\section*{Hot-electron collection: the gate as a second mirror}

A hot channel electron reaches a floating gate if it gains enough energy to clear the oxide barrier and then gets to the barrier top without scattering. Both conditions depend on the image force. We first find the collection probability under the assumption that \emph{the gate supplies the oxide field but does not respond to the electron}, and then drop that assumption. At each prompt, make your prediction before reading on.

\subsection*{Premises}

The oxide fills $0<x<L$, with the channel at $x=0$ and the gate at $x=L$. We use SI units, and the electron has charge $-q$. Without the electron, the oxide holds a uniform field of magnitude $E_{ox}$ that pulls electrons towards the gate. The absolute permittivity with which the oxide screens the moving electron is $\varepsilon$. The channel responds to the electron instantly, as an ideal conductor. Energies are measured from the channel's conduction-band edge, and $\Phi_0$ is the band offset to the oxide.

We adopt the lucky-electron model. In a lateral channel field $E$, an electron with mean free path $\lambda$ gains an energy $\Phi$ by flying a distance $\Phi/(qE)$ without collision. This has probability $\exp(-\Phi/W)$, where $W=q\lambda E$. In the oxide the electron moves classically with mean free path $\lambda_{ox}$. It is lost if it scatters before the barrier top at $x_m$, and is collected otherwise. For a barrier of height $\Phi_0-\Delta$, the collection probability is therefore
\begin{equation}
P=K\exp\left(\frac{\Delta}{W}-\frac{x_m}{\lambda_{ox}}\right).
\label{eq:P}
\end{equation}
The factor $K$ contains $\exp(-\Phi_0/W)$ and the chance of deflection towards the oxide. We take it to be independent of $\Delta$ and $x_m$.

\subsection*{Where the assumption enters}

\begin{quote}
\textbf{Predict.} An electron at $x$ has an image $+q$ at $-x$. Does a stronger oxide field move the barrier top towards the channel or away from it?
\end{quote}

The image attracts the electron with the force $q^2/[4\pi\varepsilon(2x)^2]$. Integrating from infinity gives half the Coulomb energy of the pair, so the potential energy is
\begin{equation}
U_0(x)=\Phi_0-qE_{ox}x-\frac{A}{x},\qquad A=\frac{q^2}{16\pi\varepsilon}.
\label{eq:U0}
\end{equation}
Setting $U_0'=0$ gives the position of the top and the barrier lowering:
\begin{equation}
x_0=\sqrt{\frac{q}{16\pi\varepsilon E_{ox}}},\qquad
\Delta_0=2qE_{ox}x_0=\frac{2A}{x_0}=\sqrt{\frac{q^3E_{ox}}{4\pi\varepsilon}}.
\label{eq:top}
\end{equation}
A stronger field lowers the top and moves it towards the channel. Both changes increase
\begin{equation}
P_0=K\exp\left(\frac{\sqrt{q^3E_{ox}/(4\pi\varepsilon)}}{q\lambda E}-\frac{x_0}{\lambda_{ox}}\right).
\label{eq:P0}
\end{equation}
The assumption entered through the term $-A/x$ in \eqref{eq:U0}. It describes the response of one conductor where the cell has two, which is why $L$ is absent from \eqref{eq:P0}.

\subsection*{Letting the gate respond}

Now let the gate also be an ideal conductor, held for the moment at fixed potential. Take it wide compared with $L$, with the electron far from its edges, and use the images of unbounded planes.

\begin{quote}
\textbf{Predict.} The gate adds an image $+q$ at $2L-x$. Its contribution to the energy is $-A/(L-x)$, which tends to $-A/L$ near the channel. Does the barrier fall by a further $A/L$?
\end{quote}

The new image disturbs the potential of the channel, so it must be reflected there in turn, and the channel's image must be reflected in the gate. Repeating the reflections gives charges $+q$ at $2nL-x$ for every integer $n$, and charges $-q$ at $2nL+x$ for $n\neq0$. Their distances from the electron are $2|nL-x|$ and $2|n|L$. Add half the Coulomb energy for each, grouping $n$ with $-n$:
\begin{equation}
U_{im}=-\frac{A}{x}-A\sum_{n=1}^{\infty}\left(\frac{1}{nL-x}+\frac{1}{nL+x}-\frac{2}{nL}\right).
\label{eq:images}
\end{equation}
Each bracket equals $2x^2/[nL(n^2L^2-x^2)]$, so both the constant term and the term linear in $x$ cancel. For $x\ll L$,
\begin{equation}
U_{im}=-\frac{A}{x}-\frac{2\zeta(3)Ax^2}{L^3}+O\!\left(\frac{Ax^4}{L^5}\right),
\label{eq:expand}
\end{equation}
where $\zeta(3)=\sum_{n\ge1}n^{-3}=1.202$.

The barrier therefore does not fall by $A/L$. The electron and its image in the channel form a dipole whose moment is proportional to $x$. The gate responds to this dipole, and the resulting energy goes as the square of the moment.

\subsection*{Letting the gate float}

\begin{quote}
\textbf{Predict.} A floating gate keeps its total charge fixed. Does this strengthen or weaken its pull on the electron, and with which power of $x$?
\end{quote}

By Green's reciprocity theorem, the electron induces a charge $+qx/L$ on a gate held at fixed potential. A floating gate cannot draw this charge from outside, so we superpose a charge $-qx/L$ on it. Let $C$ be its total capacitance, for the same fast response that $\varepsilon$ describes, with the channel and the control gate at fixed potentials. The gate potential then changes by $-qx/(LC)$, and the force on the electron changes by $-q^2x/(CL^2)$. The pull is weakened, and the energy gains the term
\begin{equation}
U_C=\frac{q^2x^2}{2CL^2}.
\label{eq:UC}
\end{equation}
This has the same power of $x$ as the correction in \eqref{eq:expand}, so the two belong together. With $q^2=16\pi\varepsilon A$, their sum is
\begin{equation}
U_1=-(1-\kappa)\frac{2\zeta(3)Ax^2}{L^3},\qquad
\kappa=\frac{4\pi\varepsilon L}{\zeta(3)C}.
\label{eq:U1}
\end{equation}
For a gate of area $S$, write $C=r\varepsilon S/L$, where $r\ge1$ is the ratio of the total capacitance to the capacitance towards the channel. Then $\kappa=4\pi L^2/[\zeta(3)rS]$. A wide gate has $\kappa<1$, so its net response attracts the electron.

\subsection*{The first correction}

Put $s=x/x_0$ and use \eqref{eq:top}. The corrected energy becomes
\begin{equation}
U_0+U_1=\Phi_0-\frac{\Delta_0}{2}\left(s+\frac1s+2\delta s^2\right),\qquad
\delta=\zeta(3)(1-\kappa)\left(\frac{x_0}{L}\right)^3.
\label{eq:scaled}
\end{equation}

\begin{quote}
\textbf{Predict.} For $\delta>0$, which way does the top move? Does that movement change the barrier height at first order?
\end{quote}

The top satisfies $1-s^{-2}+4\delta s=0$. With $s=1+t$, this reads $2t+4\delta=0$ at first order, so $t=-2\delta$: the top moves towards the channel. Because $s+1/s$ is stationary at $s=1$, the movement affects the height at second order. The first-order height follows by setting $s=1$ in \eqref{eq:scaled}. Hence
\begin{equation}
x_m=x_0(1-2\delta),\qquad \Delta=\Delta_0(1+\delta).
\label{eq:shifts}
\end{equation}
Inserting these into \eqref{eq:P} gives the first correction,
\begin{equation}
\ln\frac{P}{P_0}=\delta\left(\frac{\Delta_0}{q\lambda E}+\frac{2x_0}{\lambda_{ox}}\right).
\label{eq:result}
\end{equation}
It holds under the stated premises for $x_0\ll L$. For $\kappa<1$ both terms raise the collection probability, the first through a lower barrier and the second through a shorter path to its top.

\subsection*{Size in a floating-gate cell}

Take a tunnel oxide with $L=8$~nm at $E_{ox}=4$~MV/cm. The remaining parameters are assumed values of a model cell: $\varepsilon=2\,\varepsilon_0$, $\lambda=10$~nm, $E=0.1$~MV/cm, $\lambda_{ox}=3$~nm, a square gate of side 100~nm, and $r=2$. The results that follow belong to this model.

These inputs give $W=0.100$~eV, $x_0=0.671$~nm and $\Delta_0=0.537$~eV. The two terms in the exponent of \eqref{eq:P0} have magnitudes $\Delta_0/W=5.37$ and $x_0/\lambda_{ox}=0.224$.

\begin{quote}
\textbf{Predict.} The barrier top lies at 8.39\,\% of the oxide thickness. Does the gate's response change $P$ by more or less than one per cent?
\end{quote}

The change is less than one per cent. With $\kappa=0.0335$, the small parameter is $\delta=0.0685\,\%$. The barrier falls by a further 0.368~meV, and the path to its top shortens by 0.137\,\%. Equation \eqref{eq:result} then raises $P$ by 0.399\,\%, with the lower barrier supplying 92.3\,\% of the change in $\ln P$. Locating the top numerically with the unexpanded series \eqref{eq:images} and the term \eqref{eq:UC} gives a rise of 0.401\,\%.

The single-image guess $A/L=22.5$~meV would have raised $P$ by 25.2\,\%. It overstates the extra lowering by a factor of 61, because it misses the cancellation in \eqref{eq:images}.

Compared with the unexpanded series, the single-image guess overstates the rise in $P$ at every oxide thickness plotted, while the first correction \eqref{eq:result} follows the series closely; here $E_{ox}=4$~MV/cm, $E=0.1$~MV/cm and the other inputs of the model cell are held fixed. The guess gets worse as the oxide thickens, because it makes $\ln(P/P_0)$ fall only as $1/L$, whereas \eqref{eq:result} falls as $(1-\kappa)/L^3$.

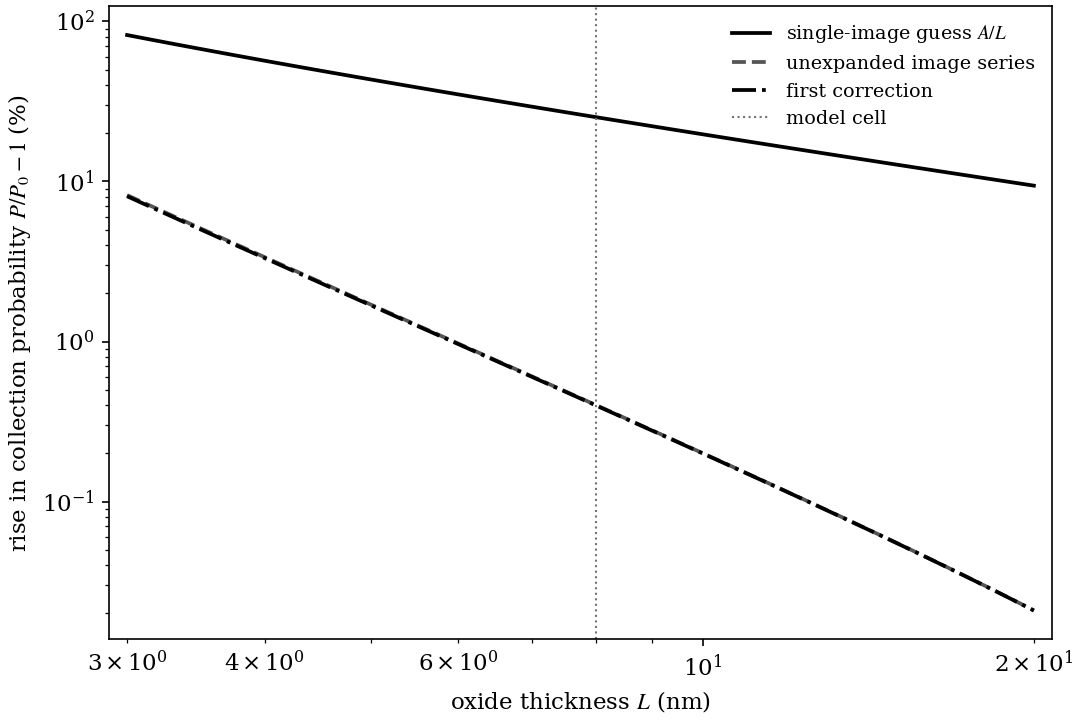

\begin{quote}
\textbf{Predict.} Does the correction steepen or flatten the dependence of $P$ on the oxide field?
\end{quote}

Since $\delta\propto E_{ox}^{-3/2}$, the two terms of \eqref{eq:result} fall as $E_{ox}^{-1}$ and $E_{ox}^{-2}$. At fixed channel field $E$,
\begin{equation}
\frac{d\ln P}{d\ln E_{ox}}=\frac12\left(\frac{\Delta_0}{W}+\frac{x_0}{\lambda_{ox}}\right)-\delta\left(\frac{\Delta_0}{W}+\frac{4x_0}{\lambda_{ox}}\right).
\label{eq:slope}
\end{equation}
The gate's response thus flattens the dependence. In the model cell the uncorrected logarithmic slope is 2.80, and the correction reduces it by 0.153\,\% of that value.